\section*{Distorted-wave Born approximation: a wrong attempt and its repair}

\paragraph{Conventions.}
I take reduced mass $\mu$, energy $E=\hbar^2k^2/2\mu$ and a real central potential $V_0+W$ of finite range. The radial solution $u_l$ vanishes at the origin or hard core and tends to $\sin(kr-l\pi/2+\delta_l)$. A superscript $0$ refers to $V_0$ alone. The amplitude is
\begin{equation}\label{f}
f(\theta)=\sum_l(2l+1)\frac{S_l-1}{2ik}P_l(\cos\theta),\qquad S_l=e^{2i\delta_l}.
\end{equation}

\paragraph{The attempt (wrong).}
The radial equations give $(u_l^0u_l'-u_lu_l^{0\prime})'=(2\mu/\hbar^2)u_l^0Wu_l$. Integrating outward, I find
\begin{equation}\label{wr}
\sin(\delta_l-\delta_l^0)=-\frac{2\mu}{\hbar^2k}\int u_l^0Wu_l\,dr .
\end{equation}
To first order in $W$ I set $u_l=u_l^0$, so the phase-shift increment, taken to be small, is
\begin{equation}\label{inc}
\Delta_l=-\frac{2\mu}{\hbar^2k}\int (u_l^0)^2W\,dr .
\end{equation}
A small phase shift contributes $(2l+1)\delta_lP_l/k$ to \eqref{f}, so I add the increments likewise:
\begin{equation}\label{bad}
f_{\rm wrong}=f^0+\frac1k\sum_l(2l+1)\Delta_lP_l .\qquad\text{(wrong)}
\end{equation}
The added term is real. The optical theorem, $\sigma=(4\pi/k)\,\mathrm{Im}f(0)$, then gives my wrong answer: $W$ leaves the cross section unchanged at first order.

\paragraph{The symptom.}
Integrating $|f_{\rm wrong}|^2$ over angles gives instead the first-order change
\begin{equation}\label{sig}
\Delta\sigma=\frac{4\pi}{k^2}\sum_l(2l+1)\Delta_l\sin2\delta_l^0 .
\end{equation}
The two routes disagree because \eqref{bad} implies $S_l=e^{2i\delta_l^0}+2i\Delta_l$, hence
\begin{equation}
|S_l|^2=1+4\Delta_l\sin2\delta_l^0+4\Delta_l^2 .
\end{equation}
My real potential creates or destroys flux at first order.

\paragraph{The faulty line.}
Equations \eqref{wr} and \eqref{inc} stand. In \eqref{bad} I used the slope of $S_l$ at zero phase shift, where I needed its slope at $\delta_l^0$.

\paragraph{The mended derivation.}
Inserting $S_l=e^{2i\delta_l^0}(1+2i\Delta_l)+O(W^2)$ into \eqref{f} gives
\begin{equation}\label{good}
f_{\rm DW}=f^0+\frac1k\sum_l(2l+1)\,e^{2i\delta_l^0}\Delta_lP_l .
\end{equation}
Now $|S_l|^2=1+4\Delta_l^2$, so flux is conserved through first order, and the optical theorem reproduces \eqref{sig}.

A check of the scattering length would have missed the slip. For a finite scattering length $a^0$, the limit $k\to0$ gives $\delta_0^0\simeq-ka^0$, and the omitted factor tends to one. With $u_0^0/k\to v$, where $v=r-a^0$ outside $V_0$, both versions yield
\begin{equation}
\Delta a=\frac{2\mu}{\hbar^2}\int v^2W\,dr .
\end{equation}

\paragraph{Size of the error.}
I model CH$_4$ on CH$_4$ as distinguishable, structureless particles of mass 16 amu each, with $E=k_BT$ at 300 K. I assume a hard core of radius $R=4$~\AA{} and a tail $W=-\epsilon$ extending to $b=5$~\AA, with $\epsilon/k_B=1$~K. All results belong to this model, which has $kR=39.8$.

In spherical Bessel functions, with $x=kr$ and $y_0=-\cos x/x$, the core gives $\tan\delta_l^0=j_l(kR)/y_l(kR)$. Then $u_l^0=xg_l$, where $g_n=j_n\cos\delta_l^0-y_n\sin\delta_l^0$, and \eqref{inc} becomes
\begin{equation}
\Delta_l=\frac{\epsilon}{2E}\Big[x^3(g_l^2+g_{l+1}^2)-(2l+1)x^2g_lg_{l+1}\Big]_{kR}^{kb}.
\end{equation}
For the s wave, $\Delta_0=0.0159$, and $|S_0|^2$ is 1.056 with the slip and 1.001 without it.

The plot below shows both versions of $|S_0|^2$ against the well depth $\epsilon$, with $T=300$ K, $R=4$~\AA{} and $b=5$~\AA{} held fixed. With the slip, $|S_0|^2$ leaves unity linearly in $\epsilon$, through the spurious term $4\Delta_0\sin2\delta_0^0$. The mended curve starts with zero slope and departs from unity only by the second-order term $4\Delta_0^2$.

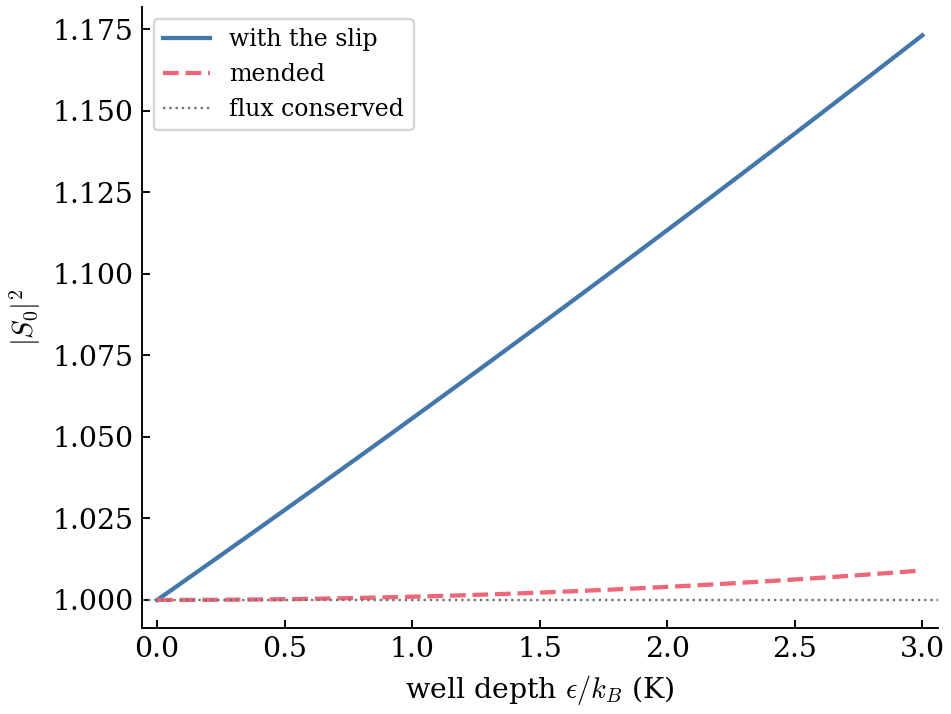

For a nonperturbative reference I solve the radial equation in the tail, where the wave number is $k\sqrt{1+\epsilon/E}$, and match $u_l'/u_l$ at $b$. Summing through $l=65$, I obtain for $\Delta f=f(0)-f^0(0)$:

\begin{center}
\begin{tabular}{lccc}
 & $\mathrm{Re}\,\Delta f$ (\AA) & $\mathrm{Im}\,\Delta f$ (\AA) & $(4\pi/k)\,\mathrm{Im}\,\Delta f$ (\AA$^2$)\\
\hline
Wrong, \eqref{bad} & $6.29$ & $0$ & $0$\\
Mended, \eqref{good} & $2.21$ & $-0.848$ & $-1.07$\\
Matched & $2.25$ & $-0.778$ & $-0.983$
\end{tabular}
\end{center}

Relative to the matched value, the modulus of the error in $\Delta f$ is 173\% with the slip and 3.4\% with the factor $e^{2i\delta_l^0}$ restored.